# First-order repulsion in $D$ dimensions and dimensional interpolation

**Problem.** For a two-electron ion of nuclear charge $Z$ in $D$ dimensions, find the coefficient of $1/Z$ in the scaled ground-state energy. Determine the energies at $D=1$ and $D\to\infty$, construct an interpolation formula for $D=3$, and evaluate it for Be²⁺.

## 1. Premises and conventions

**P1. Hamiltonian.** Two nonrelativistic electrons move about a fixed point nucleus. The Coulomb interaction keeps the form $1/r$ in every dimension. In Hartree atomic units, with energy unit $E_h$,

$$H=-\tfrac12\left(\nabla_1^2+\nabla_2^2\right)-\frac{Z}{r_1}-\frac{Z}{r_2}+\frac1{r_{12}},$$

where the position vectors have $D$ components and $r_{12}=|\mathbf r_1-\mathbf r_2|$.

**P2. State.** We treat the ground state, a spin singlet whose spatial function is nodeless, symmetric under exchange, and invariant under rotations and inversion.

**P3. Continuation in $D$.** Formulas derived for integer $D\ge2$ are read as functions of real $D>1$. The end points $D=1$ and $D=\infty$ are defined by the limits of the scaled Hamiltonian of Section 2.

**P4. Interpolation hypothesis.** The part of the scaled energy beyond first order in $1/Z$ is taken to be linear in $1/D$ between the two end points. This is the defining approximation of the method, and it enters in Section 7.

The area of the unit sphere in $D$ dimensions is $\Omega_D=2\pi^{D/2}/\Gamma(D/2)$.

## 2. Scaling and the unperturbed problem

Define

$$\beta=\frac{D-1}{2},\qquad \lambda=\frac1Z,\qquad \mathbf r_i=\frac{\beta}{Z}\,\mathbf x_i .$$

The kinetic energy acquires the factor $Z^2/\beta^2$, the nuclear attraction the factor $Z^2/\beta$, and the repulsion the factor $Z/\beta$. Hence $H=(Z^2/\beta^2)\,h$, with

$$h=\sum_{i=1}^2\left(-\frac12\nabla_i^2-\frac{\beta}{x_i}\right)+\lambda\,\frac{\beta}{x_{12}} . \tag{1}$$

The lowest eigenvalue of $h$ is the scaled energy $\varepsilon_D(\lambda)$, and the energy itself is

$$E_D=\frac{4Z^2}{(D-1)^2}\,\varepsilon_D\,E_h . \tag{2}$$

On a radial function the Laplacian is $\partial_x^2+(D-1)x^{-1}\partial_x$. Therefore

$$\left(-\frac12\nabla^2-\frac\beta x\right)e^{-x}=\left(-\frac12+\frac{D-1}{2x}-\frac\beta x\right)e^{-x}=-\frac12\,e^{-x}.$$

The function $e^{-x}$ is normalisable and nodeless, so it is the one-electron ground state. At $\lambda=0$ the two-electron ground state is thus $\psi_0=e^{-x_1-x_2}$, with scaled energy $-1$ for every $D$.

This level is isolated and nondegenerate, so Rayleigh–Schrödinger perturbation theory applies:

$$\varepsilon_D(\lambda)=-1+e_1(D)\,\lambda+R_D(\lambda),\qquad R_D=O(\lambda^2). \tag{3}$$

The first-order coefficient is the expectation value of the perturbation in the unperturbed state,

$$e_1(D)=\beta\iint\frac{n(x_1)\,n(x_2)}{x_{12}}\,d^Dx_1\,d^Dx_2 , \tag{4}$$

where $n(x)\propto e^{-2x}$ is the one-electron density normalised to unity.

## 3. The first-order coefficient

The integral (4) is done by writing each density as a superposition of Gaussians, for which the distribution of $\mathbf x_1-\mathbf x_2$ is again Gaussian.

**Step 1: Gaussian representation.** Use the standard integral

$$e^{-2x}=\frac1{\sqrt\pi}\int_0^\infty t^{-1/2}\,e^{-t-x^2/t}\,dt ,$$

and introduce the normalised Gaussian $g_t(x)=(\pi t)^{-D/2}e^{-x^2/t}$. Replacing $e^{-x^2/t}$ by $(\pi t)^{D/2}g_t$ shows that $g_t$ enters with a weight proportional to $t^{(D-1)/2}e^{-t}$. Since $n$ and $g_t$ both integrate to unity, so does the weight:

$$n(x)=\int_0^\infty p(t)\,g_t(x)\,dt,\qquad p(t)=\frac{t^{\nu-1}e^{-t}}{\Gamma(\nu)},\qquad \nu=\frac{D+1}{2}.$$

All integrands are positive, so the order of integration may be changed freely.

**Step 2: repulsion of two Gaussians.** Each Cartesian component in $g_t$ has variance $t/2$. Variances of independent variables add, so for the densities $g_{t_1}$ and $g_{t_2}$ the vector $\mathbf x_1-\mathbf x_2$ has the distribution $g_T$ with $T=t_1+t_2$. Its mean inverse length is

$$\frac{\int_0^\infty x^{D-2}e^{-x^2/T}dx}{\int_0^\infty x^{D-1}e^{-x^2/T}dx}=\frac{\Gamma\!\left(\frac{D-1}{2}\right)}{\Gamma\!\left(\frac D2\right)}\,\frac1{\sqrt T}. \tag{5}$$

The numerator converges at the origin for $D>1$.

**Step 3: distribution of $T$.** Euler's beta integral, with $2\nu=D+1$, gives the weight of a given sum $T$:

$$\int_0^Tp(t)\,p(T-t)\,dt=\frac{e^{-T}\,T^{2\nu-1}}{\Gamma(\nu)^2}\,\frac{\Gamma(\nu)^2}{\Gamma(2\nu)}=\frac{T^De^{-T}}{\Gamma(D+1)} .$$

The mean of $T^{-1/2}$ with this weight is

$$\frac1{\Gamma(D+1)}\int_0^\infty T^{D-1/2}e^{-T}\,dT=\frac{\Gamma(D+\frac12)}{\Gamma(D+1)} . \tag{6}$$

**Step 4: assembly.** Insert (5) and (6) in (4). The prefactor $\beta$ is absorbed by the recurrence $\beta\,\Gamma(\beta)=\Gamma(\beta+1)$, which leaves

$$\boxed{\,e_1(D)=\frac{\Gamma\!\left(D+\frac12\right)\,\Gamma\!\left(\frac D2+\frac12\right)}{\Gamma(D+1)\,\Gamma\!\left(\frac D2\right)}\,} \tag{7}$$

The factor $\beta$ has cancelled the pole of (5) at $D=1$, so (7) is finite there.

**Step 5: the three values required.** With $\Gamma(\frac12)=\sqrt\pi$,

$$e_1(1)=\frac{\Gamma(\frac32)\,\Gamma(1)}{\Gamma(2)\,\Gamma(\frac12)}=\frac12,\qquad e_1(3)=\frac{\Gamma(\frac72)\,\Gamma(2)}{\Gamma(4)\,\Gamma(\frac32)}=\frac{15\sqrt\pi/8}{6\cdot\sqrt\pi/2}=\frac58 .$$

Stirling's formula gives $\Gamma(z+\frac12)/\Gamma(z)\sim z^{1/2}$ for large $z$. The two ratios in (7) then behave as $D^{-1/2}$ and $(D/2)^{1/2}$, so

$$e_1(\infty)=\frac1{\sqrt2}.$$

## 4. A variational bound from the same integral

In the state $e^{-x}$ the mean of $1/x$ is $2\Gamma(D-1)/\Gamma(D)=1/\beta$. Each electron therefore has potential energy $-1$ and, its total being $-\frac12$, kinetic energy $\frac12$.

Take the trial function $e^{-\zeta(x_1+x_2)}$. Kinetic terms scale as $\zeta^2$ and Coulomb terms as $\zeta$, so

$$\langle h\rangle=\zeta^2-2\zeta+\lambda e_1\zeta .$$

The minimum lies at $\zeta=1-\lambda e_1/2$, which is positive for $\lambda e_1<2$. The variational principle gives

$$\varepsilon_D\le-\left(1-\tfrac12\lambda\,e_1(D)\right)^2,\qquad E_3\le-\left(Z-\tfrac5{16}\right)^2E_h . \tag{8}$$

This inequality will serve as a check on the interpolated energy.

## 5. The end point $D=1$

**Step 1: the limiting Hamiltonian.** Let $f$ be a smooth, rapidly decreasing function with spherical average $\bar f(x)$. An integration by parts gives, for $D>1$,

$$\int\frac\beta x\,f\,d^Dx=\frac{\Omega_D}{2}(D-1)\int_0^\infty x^{D-2}\bar f\,dx=-\frac{\Omega_D}{2}\int_0^\infty x^{D-1}\bar f'\,dx .$$

As $D\to1$, $\Omega_D\to2$ and the right side tends to $f(0)$. Thus $\beta/x$ becomes a delta function. With $x_1$ and $x_2$ now signed coordinates on a line, (1) becomes

$$h=-\tfrac12\left(\partial_1^2+\partial_2^2\right)-\delta(x_1)-\delta(x_2)+\lambda\,\delta(x_1-x_2). \tag{9}$$

Its unperturbed ground state $\psi_0=e^{-|x_1|-|x_2|}$ is normalised and has energy $-1$. The first-order coefficient is $\int_{-\infty}^{\infty}e^{-4|x|}dx=\frac12$, in agreement with (7).

**Step 2: the energy functional.** We obtain $\varepsilon_1$ by the Rayleigh–Ritz method. Write $\psi=\psi_0\chi$, with $\chi$ continuous and piecewise smooth. Integrating by parts and using the equation for $\psi_0$ removes the nuclear terms:

$$\langle h\rangle+1=\frac{\iint\psi_0^2\left[\frac12|\nabla\chi|^2+\lambda\,\delta(x_1-x_2)\,\chi^2\right]dx_1dx_2}{\iint\psi_0^2\,\chi^2\,dx_1dx_2}. \tag{10}$$

**Step 3: coordinates and basis.** Let $u$ be the larger and $v$ the smaller of $|x_1|$ and $|x_2|$, and put $w=u-v$. The plane divides into four equivalent octants with the electrons on the same side of the nucleus, labelled $\sigma=+$, and four with them on opposite sides, labelled $\sigma=-$. In each octant $w$ and $v$ run from $0$ to $\infty$, the area element is $dw\,dv$, and $\psi_0^2=e^{-2w-4v}$.

Choose the basis functions

$$\chi_i=\exp\left(-a_iw-b_i^{\sigma}v\right).$$

They have the symmetry required by P2. They are continuous across $v=0$, where the two kinds of octant meet, because $a_i$ is common to both.

**Step 4: matrix elements.** Abbreviate $A=a_i+a_j$ and $B^\sigma=b_i^\sigma+b_j^\sigma$, and divide the numerator and denominator of (10) by 4. The denominator gives the overlap matrix

$$S_{ij}=\sum_{\sigma=\pm}\frac1{(2+A)(4+B^\sigma)} . \tag{11}$$

In the Cartesian pair $(u,v)$ the gradient of $\chi_i$ is $(-a_i,\;a_i-b_i^\sigma)\,\chi_i$. The contact term lies on the two half-lines $w=0$, $\sigma=+$, each of which contributes $\lambda/(4+B^+)$ before the division by 4. The numerator therefore gives

$$K_{ij}=\sum_{\sigma=\pm}\frac{a_ia_j+(a_i-b_i^\sigma)(a_j-b_j^\sigma)}{2(2+A)(4+B^\sigma)}+\frac{\lambda}{2(4+B^+)} . \tag{12}$$

The integrals converge for $2+A>0$ and $4+B^\sigma>0$. Making (10) stationary with respect to the expansion coefficients leads to

$$\det(K-\mu S)=0,\qquad \varepsilon_1\le-1+\mu_{\min}, \tag{13}$$

where $\mu_{\min}$ is the lowest root. For the single function $\chi=1$ one has $S=\frac14$ and $K=\lambda/8$, which returns the first-order shift $\lambda/2$.

## 6. The end point $D\to\infty$

**Step 1: removal of the volume factor.** By P2 the wave function depends on the two radii $x_1,x_2$ and the angle $\theta$ between the position vectors. On such functions

$$\nabla_i^2=\partial_{x_i}^2+\frac{D-1}{x_i}\,\partial_{x_i}+\frac1{x_i^2}\left[\partial_\theta^2+(D-2)\cot\theta\,\partial_\theta\right],$$

and the volume element contains $J=(x_1x_2)^{D-1}\sin^{D-2}\theta$. Put $\psi=J^{-1/2}\Phi$, which removes the first derivatives. Acting on $\Phi$, the radial part and the square bracket become, respectively,

$$\partial_{x_i}^2-\frac{(D-1)(D-3)}{4x_i^2},\qquad \partial_\theta^2+\frac{(D-2)^2}{4}-\frac{(D-2)(D-4)}{4\sin^2\theta}.$$

Now use $(D-2)^2-(D-1)(D-3)=1$ and rescale by $x_i=\beta\rho_i$. The operator acting on $\Phi$ is

$$\tilde h=\sum_{i=1}^2\left\{-\frac1{2\beta^2}\left(\partial_{\rho_i}^2+\frac{\partial_\theta^2}{\rho_i^2}\right)+\frac1{2(D-1)^2\rho_i^2}\left[\frac{(D-2)(D-4)}{\sin^2\theta}-1\right]-\frac1{\rho_i}\right\}+\frac\lambda{\rho_{12}} .$$

**Step 2: the semiclassical limit.** As $D\to\infty$ the terms without derivatives tend to

$$W=\frac1{2\sin^2\theta}\left(\frac1{\rho_1^2}+\frac1{\rho_2^2}\right)-\frac1{\rho_1}-\frac1{\rho_2}+\frac{\lambda}{\sqrt{\rho_1^2+\rho_2^2-2\rho_1\rho_2\cos\theta}} .$$

The derivative terms form a non-negative operator, so the energy cannot lie below the minimum of the potential. A wave packet of width $\beta^{-1/2}$ centred on that minimum exceeds it by an amount of order $1/\beta$. Hence $\varepsilon_\infty=\min W$.

**Step 3: the minimum is symmetric for $Z\ge3$.** Put $1/\rho_1=q(1+d)$, $1/\rho_2=q(1-d)$ and $c=\cos\theta$, with $q>0$ and $|d|<1$. Then

$$W=\frac{q^2(1+d^2)}{1-c^2}-2q+\frac{\lambda q\,(1-d^2)}{\sqrt{2\left[1-c+d^2(1+c)\right]}} . \tag{14}$$

For $0<\lambda\le\frac13$, three observations locate the minimum.

- If $c>0$, reversing its sign leaves the first two terms unchanged and lowers the third. The minimum therefore has $c\le0$.
- If $q\le\frac12$, then $W\ge q^2-2q\ge-\frac34$. The point $q=1$, $d=c=0$ gives the lower value $-1+\lambda/\sqrt2$. The minimum therefore has $q>\frac12$.
- For $c\le0$ we have $(1+c)/(1-c)\le1$ and $2(1-c)\ge2$. Together with $(1-d^2)/\sqrt{1+d^2}\ge1-\frac32d^2$, this gives

$$W(q,c,d)-W(q,c,0)\ge q\,d^2\left(q-\frac{3\lambda}{2\sqrt2}\right).$$

The right side is positive for $q>\frac12$ and $d\ne0$. The minimum therefore has $d=0$, that is, $\rho_1=\rho_2$.

**Step 4: the stationary point.** Set $d=0$ and write $G=\lambda/\sqrt{2(1-c)}$. The conditions $\partial W/\partial q=0$ and $\partial W/\partial c=0$ read

$$\frac{2q}{1-c^2}-2+G=0,\qquad \frac{2cq}{(1-c^2)^2}+\frac{G}{2(1-c)}=0 .$$

The second gives $G=-4cq/[(1-c)(1+c)^2]$. Inserting this in the first gives $q=(1+c)^2$, and so $G=-4c/(1-c)$.

Equating the squares of the two expressions for $G$ yields $32c^2+\lambda^2c-\lambda^2=0$. Since $G>0$, the negative root is required. By the first stationarity condition the terms of $W$ linear in $q$ sum to $-2q^2/(1-c^2)$, so that $W=-q^2/(1-c^2)$. Thus

$$c=-\frac{\lambda}{64}\left(\lambda+\sqrt{\lambda^2+128}\right),\qquad \varepsilon_\infty=-\frac{(1+c)^3}{1-c}. \tag{15}$$

For small $\lambda$, $c=-\lambda/(4\sqrt2)+O(\lambda^2)$ and $\varepsilon_\infty=-1-4c+O(c^2)=-1+\lambda/\sqrt2+O(\lambda^2)$. This agrees with the limit of (7).

## 7. Interpolation in $1/D$

The end points lie at $1/D=1$ and $1/D=0$. By (3) and the values of Section 3, their remainders are

$$R_1=\varepsilon_1+1-\frac\lambda2,\qquad R_\infty=\varepsilon_\infty+1-\frac{\lambda}{\sqrt2}.$$

Hypothesis P4 replaces $R_D$ by the straight line through these two values:

$$R_D\approx\frac1D\,R_1+\left(1-\frac1D\right)R_\infty .$$

Insert this in (3). The two weights sum to unity, so the constant terms cancel:

$$\varepsilon_D\approx\frac{\varepsilon_1}{D}+\left(1-\frac1D\right)\varepsilon_\infty+\left[e_1(D)-\frac1{2D}-\frac1{\sqrt2}\left(1-\frac1D\right)\right]\lambda .$$

At $D=3$ the weights are $\frac13$ and $\frac23$, and $e_1(3)=\frac58$. The result is

$$\boxed{\,\varepsilon_3\approx\frac13\,\varepsilon_1+\frac23\,\varepsilon_\infty+\left[\frac58-\frac16-\frac{\sqrt2}{3}\right]\frac1Z\,} \tag{16}$$

and $E_3=Z^2\varepsilon_3E_h$ by (2).

The bracket is the difference between $e_1(3)$ and the straight-line interpolation of $e_1$. Its value, -0.013071, is not zero, so interpolating the whole of $\varepsilon_D$ linearly would give a wrong coefficient of $1/Z$. With the bracket included, (16) reproduces the zeroth and first orders of (3). Its error is $R_3-\frac13R_1-\frac23R_\infty$, which is of order $1/Z^2$ in scaled units.

Equation (16) rests on P1–P4. The closed form (15) used in it has been shown to be the global minimum for $Z\ge3$.

## 8. Numerical illustration: Be²⁺

Here $Z$ = 4 and $\lambda$ = 0.25, so the condition for (15) is met.

**One dimension.** In (11) and (12) choose

$$a=\frac m2,\qquad b^+=\frac{|k|+k}{4},\qquad b^-=\frac{|k|-k}{4},$$

with one basis function for each pair of integers $(m,k)$. The 9 functions with $m=-1,0,1$ and $k=-1,0,1$ give, by (13), the upper bound -0.88479. The 20 functions with $m=-1,\dots,2$ and $k=-2,\dots,2$ lower it to -0.88493. We use the latter value for $\varepsilon_1$.

**Infinite dimension.** Equation (15) gives $c$ = -0.04518. This corresponds to an angle of 92.59° and to radii $\rho_1=\rho_2$ = 1.0969. The scaled energy is $\varepsilon_\infty$ = -0.83286.

**Three dimensions.** The terms of (16) are:

| Term | Value |
|---|---|
| $\frac13\varepsilon_1$ | -0.29498 |
| $\frac23\varepsilon_\infty$ | -0.55524 |
| $\left[\frac58-\frac16-\frac{\sqrt2}{3}\right]/Z$ | -0.00327 |
| Sum, $\varepsilon_3$ | -0.85348 |

Multiplication by $Z^2$ converts the sum to an energy, which may be set beside the two simpler results:

| Method | $E_3/E_h$ |
|---|---|
| First order, $-Z^2+\frac58Z$ | -13.500 |
| Variational bound (8) | -13.598 |
| Interpolation (16) | -13.656 |

The interpolated energy lies below the upper bound (8), as the true eigenvalue must. Using the 9-function value of $\varepsilon_1$ in place of the 20-function value would raise it by 0.0008 $E_h$.

The plot below shows the interpolated $\varepsilon_D$ of Section 7 against $1/D$ for $Z$ = 4, together with the first-order energy $-1+\lambda e_1(D)$, the bound (8) and the straight line from $\varepsilon_\infty$ to $\varepsilon_1$. The interpolation stays below the bound over the whole range. The curvature of $e_1$ as a function of $1/D$ also bends it below the straight line, by 0.00327 at $D=3$, which is the magnitude of the last term of (16).

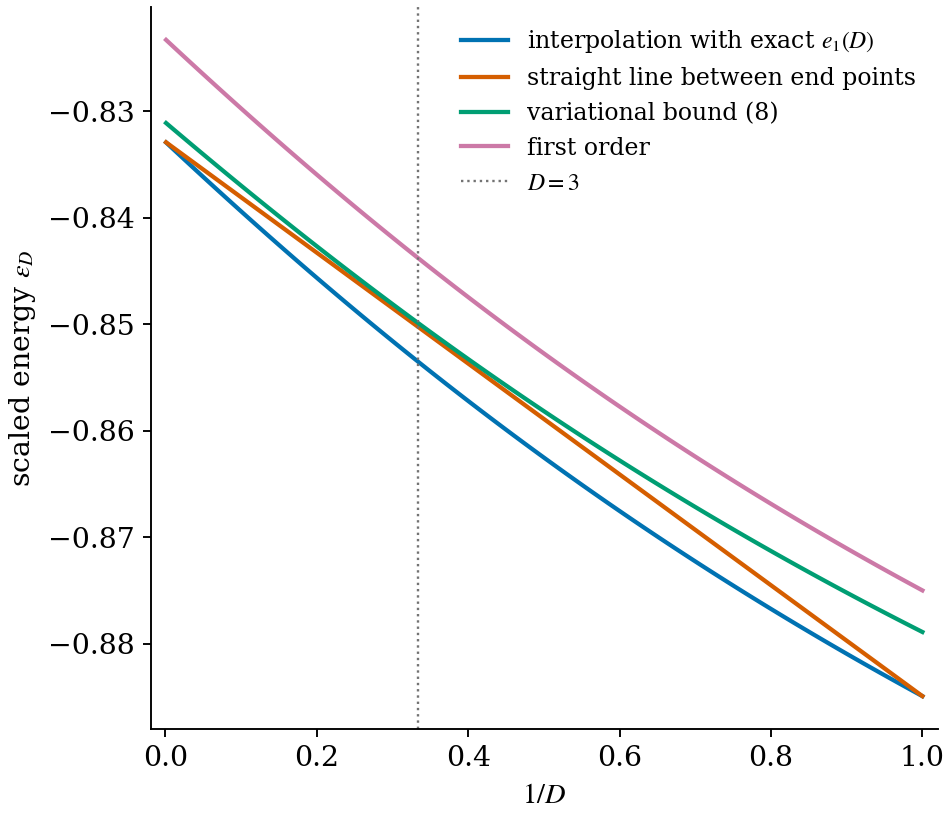

The one-electron ion Be³⁺ has energy $-\frac12Z^2E_h$ by Section 2. The interpolation therefore gives for Be²⁺ a ground-state energy of **-13.656 $E_h$** and an ionisation energy of 5.656 $E_h$, or **153.9 eV**.